A collinear four-probe head can measure the sheet resistance $R_s$ without known spacings if two readings are taken at one landing. With the probes numbered in order, $R_A=(V_2-V_3)/I$ for current from 1 to 4 and $R_B=(V_2-V_4)/I$ for current from 1 to 3. On a thin, uniform sheet with distant edges,

$$e^{2\pi R_A/R_s}=1+e^{2\pi R_B/R_s}.$$

The gaps have dropped out of the equation, but they still govern how reading errors reach $R_s$. Suppose one symmetric head, 30 µm long, is to serve sheets of widely different resistance. The curves give the calculated first-order error for independent errors in the two readings, either fixed in ohms or proportional to the reading.

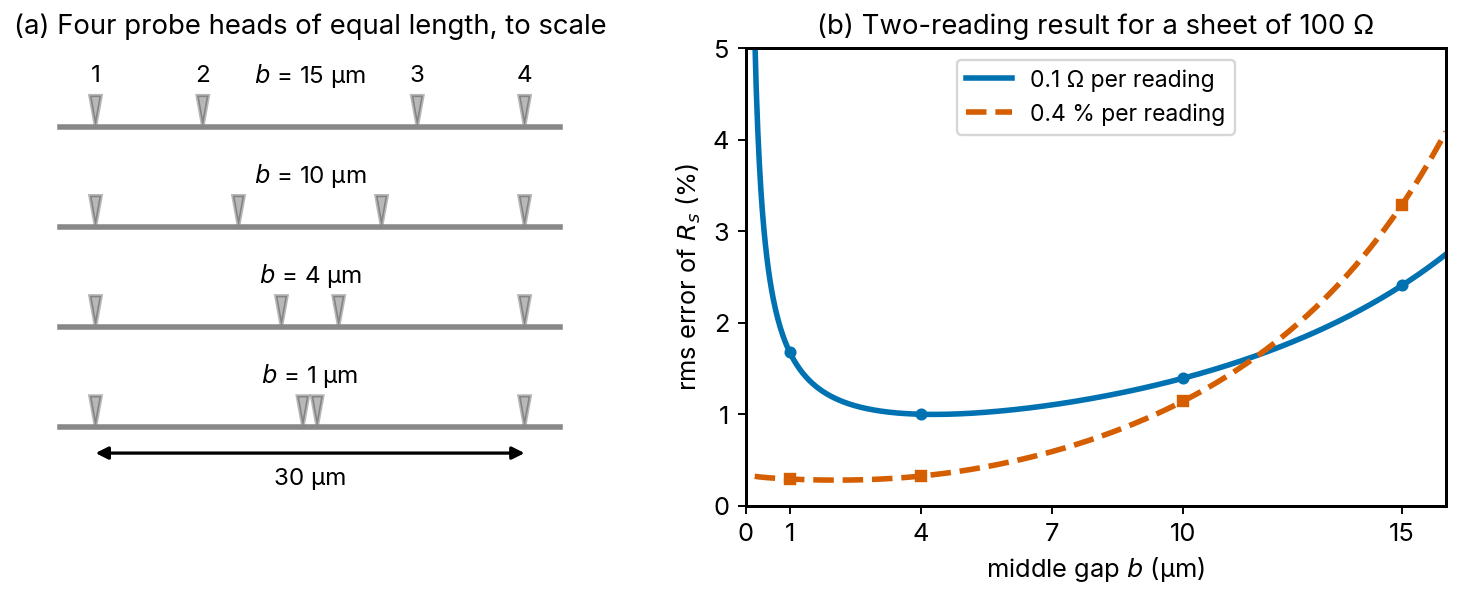

Mark the lowest point of each curve in (b). To the left of both marks, widening the middle gap $b$ lowers both errors; to the right of both, it raises them. Independent contributions add in quadrature, so the best gap for any mixture lies between the marks.

Changing the sheet does not move this interval. At ten times the sheet resistance, the solid curve drops tenfold and the dashed one stays put, but each keeps its minimum at the same $b$. A gap of 3 µm, one tenth of the head length, keeps each error within 5 % of its own minimum, and hence the total within 5 % of the best attainable for every mixture. Equal pitch, $b=10$ µm, makes the proportional contribution about four times its minimum: $R_A$ and $R_B$ have moved closer together, and the result leans on their difference.

The choice of 3 µm brings two requirements. $R_B$ is negative there, so its sign must be stored. And contact size and sideways offsets, which the curves leave out, must be small compared with 3 µm; if the probes cannot be made or placed that well, a wider gap is the better design.